# Space width and impure polarisation: notes in the margin

**"Spaces of 30 nm on a pitch of 90 nm, water immersion, ArF."** Two plane waves of equal amplitude and vacuum wavelength $\lambda$ = 193 nm meet in the resist at angles $\pm\theta$ to the normal. The resist is a model: transparent, without reflection from below, of assumed index $n$ = 1.7. It clears where the local dose, proportional to $|\mathbf E|^2$, exceeds a fixed threshold, so a bright fringe prints as a space. A fraction $q$ of the intensity in the resist is TE (field along the lines), the rest TM.

The following readings were made for this exercise and rounded as data are. Doses are means over one period, relative to exposure 1.

| Exposure | Relative mean dose | Space width (nm) |
|---|---|---|
| 1 | 1 | 30.1 |
| 2 | $r$ = 1.5 | 46.1 |
| 3 | $r_3$ = 1.2 | 38.3 |

Each width has standard uncertainty $\sigma_w$ = 0.1 nm, rounding included, and $r$ has $\sigma_r$ = 0.003. These errors are independent. Wanted are $q$, the threshold $T$ in units of the mean dose of exposure 1, and the width error that the TM light causes in exposure 1. Exposure 3 is held back as a check.

**"The angle $\theta$."** It is the angle in the resist, where the image is recorded. The tangential wavevector is conserved across the flat water–resist interface, so the pitch is the same in both media, while the angle depends on the index. The phase difference of the two beams advances by $2\pi$ over one pitch:

$$\sin\theta=\frac{\lambda}{2np}.$$

Here $\sin\theta$ = 0.631. The index of water is not needed.

**"The contrast is $C=1-2(1-q)\sin^2\theta$."** Put $x=0$ at the centre of a bright fringe. The two TE fields are parallel, so their overlap is 1. The TM unit fields are $(\cos\theta,\mp\sin\theta)$ in the plane of incidence, with overlap $\cos^2\theta-\sin^2\theta=\cos2\theta$. TE and TM fields are perpendicular, so their intensities add whatever their relative phase. With the mean set to 1,

$$I(x)=1+C\cos\frac{2\pi x}{p},\qquad C=q+(1-q)\cos2\theta=1-2(1-q)\sin^2\theta .$$

The mean does not depend on $q$. Changing the polarisation at fixed total intensity therefore leaves the threshold, relative to the mean, where it was.

**"At fixed threshold the width changes by…"** The edges lie at $x=\pm w/2$. With $t$ the threshold divided by the mean dose, $t=1+C\cos(\pi w/p)$. Differentiating at fixed $t$ gives

$$0=\cos\frac{\pi w}{p}\,dC-\frac{\pi C}{p}\sin\frac{\pi w}{p}\,dw
\quad\Rightarrow\quad
dw=\frac{p}{\pi C}\cot\!\left(\frac{\pi w}{p}\right)dC .$$

For $w<p/2$ the cotangent is positive, so lost contrast narrows the space. At $w=p/2$ the edge sits at the mean intensity, $t=1$ for every $C$, and the change vanishes.

**"The contrast follows from the widths."** One width does not suffice: it gives one equation for the two unknowns $C$ and $T$. Write $\varphi_j=\pi w_j/p$ and $u_j=\cos\varphi_j$. Raising the mean dose by $r$ lowers the relative threshold to $T/r$:

$$T=1+Cu_1,\qquad \frac{T}{r}=1+Cu_2 .$$

Eliminating $T$ gives

$$C=\frac{r-1}{\Delta},\qquad \Delta=u_1-ru_2,\qquad 1-q=\frac{1-C}{2\sin^2\theta}.$$

The readings yield $C$ = 0.902, $T$ = 1.448 and $1-q$ = 0.124, hence $q$ = 0.876.

**"The model fits."** Two readings determine two unknowns, so they cannot test the model. Exposure 3 can. Its predicted width is

$$w_3=\frac p\pi\arccos\frac{T/r_3-1}{C},$$

which is 38.37 nm. The reading is 38.3 nm, and the difference is smaller than $\sigma_w$.

**"Errors carry through."** To first order, differentiate $C=(r-1)/\Delta$:

$$\frac{\partial C}{\partial\varphi_1}=\frac{C\sin\varphi_1}{\Delta},\qquad
\frac{\partial C}{\partial\varphi_2}=-\frac{Cr\sin\varphi_2}{\Delta},\qquad
\frac{\partial C}{\partial r}=\frac{u_1-u_2}{\Delta^2}.$$

Since $\sigma_\varphi=\pi\sigma_w/p$, independent errors combine as

$$\sigma_C^2=\left[\left(\frac{\partial C}{\partial\varphi_1}\right)^2+\left(\frac{\partial C}{\partial\varphi_2}\right)^2\right]\sigma_\varphi^2+\left(\frac{\partial C}{\partial r}\right)^2\sigma_r^2,
\qquad \sigma_q=\frac{\sigma_C}{2\sin^2\theta}.$$

The contributions to $\sigma_C$ from $w_1$, $w_2$ and $r$ are 0.0049, 0.0085 and 0.0052. Together they give $\sigma_C$ = 0.011 and $\sigma_q$ = 0.014.

An offset common to both widths behaves differently. The two width derivatives have opposite signs, so their effects partly cancel: an offset of +0.1 nm shifts $C$ by −0.0036.

The assumed index enters separately. At given $C$, $1-q=2n^2p^2(1-C)/\lambda^2$, so a small relative error in $n$ appears doubled in $1-q$.

**"The linewidth error is $dw$."** The differential formula holds for small $dC$. For the whole step to pure TE light, $C=1$, keep $T$ and the mean dose fixed and solve the edge condition again:

$$\cos\varphi_{\rm TE}=T-1=Cu_1,\qquad w_{\rm TE}=\frac{p}{\pi}\varphi_{\rm TE}.$$

Pure TE light would print 31.69 nm, so the TM light narrows the space by $s=w_{\rm TE}-w_1$ = 1.59 nm. The differential formula, evaluated at the measured point with $dC=1-C$, gives 1.79 nm, which is too much. The reason is the slope at fixed $t=T$,

$$\frac{dw}{dC}=\frac p\pi\,\frac{T-1}{C\sqrt{C^2-(T-1)^2}},$$

which falls as $C$ rises when $T>1$.

The TM light narrows spaces below half the pitch and widens those above it, and the two curves cross at $w=p/2$. They give the space width against the mean dose relative to exposure 1, for the inferred contrast $C$ = 0.902 and for pure TE light, with the pitch fixed at 90 nm and the threshold at $T$ = 1.448. Exposures 1 and 2 determine the curve for the inferred contrast, and the reading of exposure 3, which was held back, falls on it within its uncertainty.

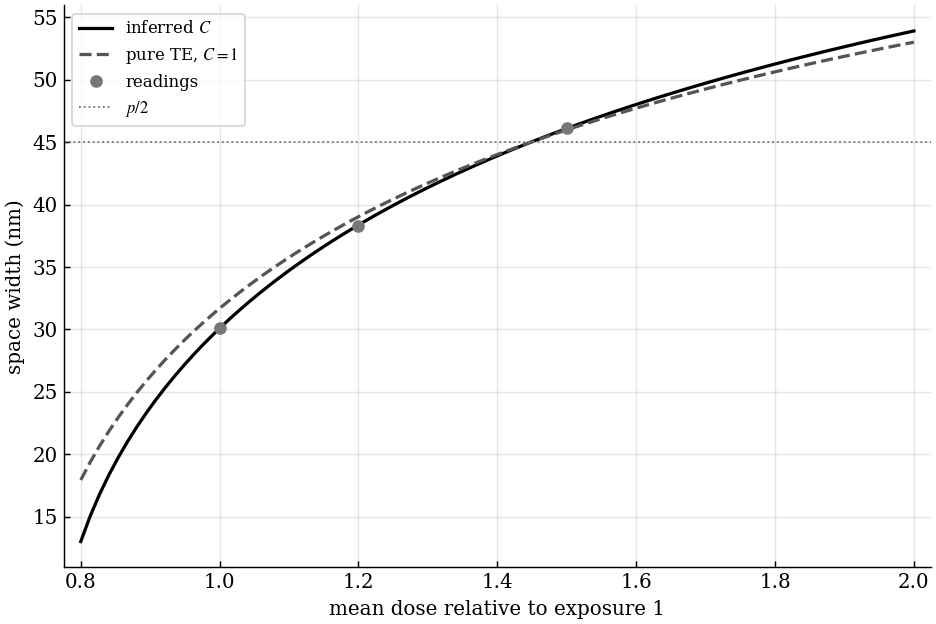

**"…and its uncertainty."** The errors of $s$ cannot be found by treating $C$ and $w_1$ as independent, because $w_1$ was used to find $C$. Differentiating $\cos\varphi_{\rm TE}=Cu_1$ with the derivatives above gives

$$\frac{\partial s}{\partial w_1}=-\frac{Cr\,u_2\sin\varphi_1}{\Delta\sin\varphi_{\rm TE}}-1,\qquad
\frac{\partial s}{\partial w_2}=\frac{Cr\,u_1\sin\varphi_2}{\Delta\sin\varphi_{\rm TE}},$$

$$\frac{\partial s}{\partial r}=-\frac p\pi\,\frac{u_1(u_1-u_2)}{\Delta^2\sin\varphi_{\rm TE}} .$$

Adding the three contributions in quadrature gives $\sigma_s$ = 0.18 nm. If the second width were exactly $p/2$, then $u_2=0$ and $T=r$. The first width would then drop out of $w_{\rm TE}$ and enter $s$ through the subtraction alone.

The index $n$ appears nowhere in $s$: pure TE light has $C=1$ at every angle. The inferred width error is therefore independent of the assumed index, although the inferred $q$ is not.

**"The lost contrast is due to polarisation."** This rests on the premise of equal beams. For real amplitudes $a$ and $b$, the mean is proportional to $a^2+b^2$ and the interference term to $2ab$, in both polarisations. The contrast becomes

$$C=\frac{2ab}{a^2+b^2}\left[1-2(1-q)\sin^2\theta\right].$$

The widths depend on this product and cannot separate its factors. With equal beams the first factor is 1, and the result for exposure 1 is $q$ = 0.876 ± 0.014, with a narrowing of 1.59 ± 0.18 nm.